QUESTION: How much of my AlCl₃ vapour is monomer, and how many Al atoms does it carry?

I feed AlCl₃ to an atomic layer deposition reactor through a heated line. I model the precursor vapour as two kinds of molecule, the monomer AlCl₃ and the dimer Al₂Cl₆, in equilibrium:

Al₂Cl₆ ⇌ 2 AlCl₃

One section of the line is at 450 K and a hotter one is at 600 K. The precursor pressure is P = 100 Pa in both. I have no measured dissociation constants, so please use the assumed values K = 0.02 Pa for the cooler section and K = 100 Pa for the hotter one.

I was given these two formulas, where a is the monomer fraction and n is the number of Al atoms per volume:

a = √[K/(K + 4P)]
n = 2P/[(1 + a)kT]

Where do they come from? I would like two derivations that don't lean on each other, and a list of what each one assumes. I'm also unsure whether a is the same thing as the monomer's share of the pressure.

ANSWER

Both formulas are right, and a is not the monomer's share of the pressure. The definitions settle that point, so they come first.

Definitions

Write M for AlCl₃ and D for Al₂Cl₆, with partial pressures p_M and p_D.

• P = p_M + p_D is the total pressure of the precursor. If a carrier gas is present, its partial pressure is not part of P.
• K = p_M²/p_D at equilibrium. It has the unit of pressure and depends on temperature.
• A formula unit is one AlCl₃, whether free or bound in a dimer. Each contains one Al atom, so a dimer counts as two formula units.
• a is the fraction of formula units present as monomer.
• n is the number of formula units per volume, which equals the number of Al atoms per volume.
• k is Boltzmann's constant and T the absolute temperature.

Derivation 1: count the atoms, then apply mass action

Take a volume V of vapour that holds N formula units. Of these, aN are free monomers. The other (1 − a)N are bound in pairs, so they make (1 − a)N/2 dimers. The number of molecules is

aN + (1 − a)N/2 = (1 + a)N/2.

In an ideal-gas mixture each species contributes to the pressure in proportion to its number of molecules. Dividing each number by the total gives

p_M = 2aP/(1 + a)
p_D = (1 − a)P/(1 + a).

The monomer's share of the pressure is therefore 2a/(1 + a). This exceeds a whenever 0 < a < 1, because a dimer holds two formula units but counts as one molecule in the pressure.

Now insert both partial pressures into the law of mass action:

K = p_M²/p_D
  = [4a²P²/(1 + a)²] · [(1 + a)/((1 − a)P)]
  = 4a²P/[(1 + a)(1 − a)]
  = 4a²P/(1 − a²).

Multiply by 1 − a² and collect the terms in a²:

K − Ka² = 4Pa²
K = (K + 4P)a².

A fraction cannot be negative, so the positive root applies:

a = √[K/(K + 4P)].

For the density, use the ideal-gas law with the number of molecules found above:

PV = [(1 + a)N/2]kT.

Solving for N/V gives

n = N/V = 2P/[(1 + a)kT].

That completes the first derivation.

Derivation 2: let the vapour exchange formula units with a reservoir

This route starts from statistical mechanics and does not take the law of mass action as a premise.

Let a volume V exchange energy and formula units with a reservoir at temperature T. The chemical potential per formula unit is μ, and λ = exp(μ/kT). A monomer carries one formula unit and gets a factor λ. A dimer carries two and gets λ².

Let the single-molecule partition functions be V·f₁ for the monomer and V·f₂ for the dimer. Here f₁ and f₂ depend on temperature alone. Both are measured from the same zero of energy, so the binding energy of the dimer is contained in f₂.

For independent molecules with Boltzmann counting, the grand partition function is a sum over the numbers N₁ of monomers and N₂ of dimers:

Ξ = Σ (λVf₁)^N₁/N₁! · (λ²Vf₂)^N₂/N₂!

Both numbers run from 0 to infinity. The double sum is a product of two exponential series, so

ln Ξ = V(λf₁ + λ²f₂).

Three results follow from it.

(i) The pressure is kT times the derivative of ln Ξ with respect to V at fixed T and μ:

P = kT(λf₁ + λ²f₂).

(ii) The mean number of formula units is λ times the derivative of ln Ξ with respect to λ. Per volume, this is

n = λf₁ + 2λ²f₂.

(iii) The weights in Ξ are a product of two Poisson distributions. The mean numbers of monomers and dimers per volume are their parameters divided by V, namely λf₁ and λ²f₂.

By (iii), the partial pressures are p_M = kTλf₁ and p_D = kTλ²f₂. Their ratio in the definition of K is

p_M²/p_D = kT f₁²/f₂.

The factor λ has cancelled. The ratio depends on temperature and not on how much precursor is present, so mass action has emerged as a result, with K = kT f₁²/f₂.

Next, introduce the dimensionless variable

y = λf₂/f₁.

Since λ = y f₁/f₂, the monomer term becomes λf₁ = y f₁²/f₂ = yK/(kT). The dimer term becomes λ²f₂ = y² f₁²/f₂ = y²K/(kT). Results (i) and (ii) then read

P = K(y + y²)
n = (K/kT)(y + 2y²).

The monomer fraction is the monomer density divided by the density of formula units:

a = y/(y + 2y²) = 1/(1 + 2y).

To express this through the pressure, complete the square:

(1 + 2y)² = 1 + 4(y + y²) = 1 + 4P/K.

Because y is positive, 1 + 2y is the positive square root, and

a = 1/√(1 + 4P/K) = √[K/(K + 4P)].

For the density, divide n by P/(kT):

nkT/P = (y + 2y²)/(y + y²) = (1 + 2y)/(1 + y).

From a = 1/(1 + 2y) we have 1 + 2y = 1/a and 1 + y = (1 + a)/(2a). The quotient is 2/(1 + a), so

n = 2P/[(1 + a)kT].

Both formulas are recovered.

What each route assumes

Derivation 1 assumes:

• The precursor consists of M and D, with no other Al-containing molecule in the vapour.
• The mixture obeys the ideal-gas law, and each species has the partial pressure set by its number of molecules.
• M and D are in chemical equilibrium at one temperature, and the law of mass action holds with K = p_M²/p_D.

It needs no molecular model. K enters as a given number.

Derivation 2 assumes:

• The precursor consists of the same two species.
• The molecules do not interact apart from the binding already contained in D, and Boltzmann counting applies. The ideal-gas law then follows from ln Ξ.
• Each single-molecule partition function is proportional to V.
• The vapour is in equilibrium with respect to energy and formula units, so a single T and a single μ describe it, and a dimer has the chemical potential 2μ.

It does not assume mass action. In return it needs the grand canonical ensemble, and it expresses K through f₁ and f₂.

Both routes use chemical equilibrium to find a. The density formula needs less: in Derivation 1 it followed from counting atoms and the ideal-gas law. If the vapour enters a hotter section and has no time to dissociate, n = 2P/[(1 + a)kT] still holds with the actual a, but that a can no longer be calculated from the local K.

An inert ideal carrier gas changes neither derivation. It adds its own partial pressure to the total pressure of the gas mixture, and this has to be subtracted to obtain P.

The two limits

When P/K tends to 0, a tends to 1 and nkT/P tends to 1: the vapour becomes a gas of monomers. When P/K tends to infinity, a approaches ½√(K/P) and nkT/P tends to 2: nearly every molecule then carries two Al atoms.

Raising P at fixed temperature lowers the fraction a, but it raises the monomer pressure. Derivation 2 shows this directly, since p_M = Ky and P = K(y + y²) increase together.

How far does the monomer's share of the pressure, 2a/(1 + a), differ from the monomer fraction a? The plot shows both at equilibrium against P/K, the only quantity they depend on, and the vertical line marks your hotter section at P/K = 1. Both fall from near 1 towards 0 as P/K grows, with the share of the pressure always above a.

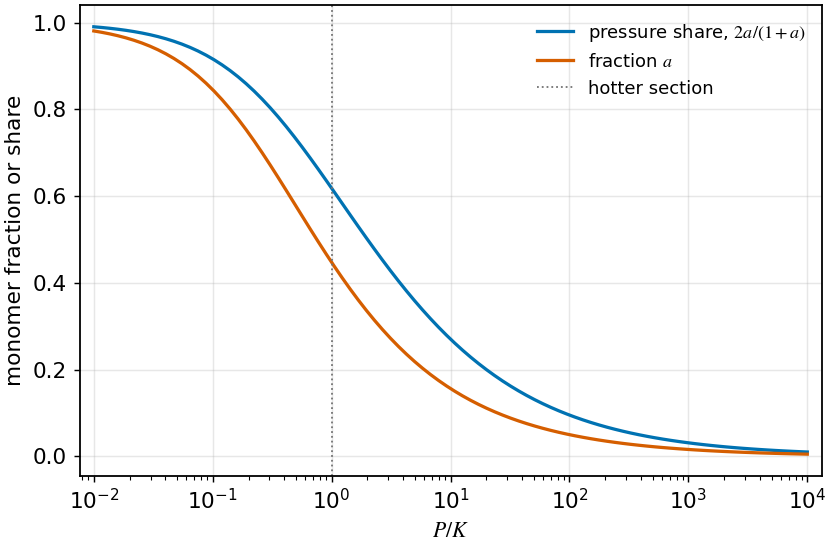

Numbers for your line

These values rest on the assumed K, so they describe the model vapour and are not measured properties of AlCl₃. Equilibrium is assumed in each section.

Cooler section, T = 450 K, K = 0.02 Pa:
• monomer fraction of formula units: a = 0.00707
• monomer share of the pressure: 2a/(1 + a) = 0.0140
• monomer partial pressure: p_M = 1.40 Pa
• Al atom density: n = 3.20 × 10¹⁶ per cm³

Hotter section, T = 600 K, K = 100 Pa:
• monomer fraction of formula units: a = 0.447
• monomer share of the pressure: 2a/(1 + a) = 0.618
• monomer partial pressure: p_M = 61.8 Pa
• Al atom density: n = 1.67 × 10¹⁶ per cm³

If you counted one Al atom per molecule, you would use P/(kT) and come out too low. The missing factor 2/(1 + a) is 1.99 in the cooler section and 1.38 in the hotter one.

At equal P, the cooler section holds 1.92 times as many Al atoms per volume as the hotter one. This ratio is the product of two factors. The ideal-gas law gives T_hot/T_cool = 1.33, and the change in dissociation gives (1 + a_hot)/(1 + a_cool) = 1.44.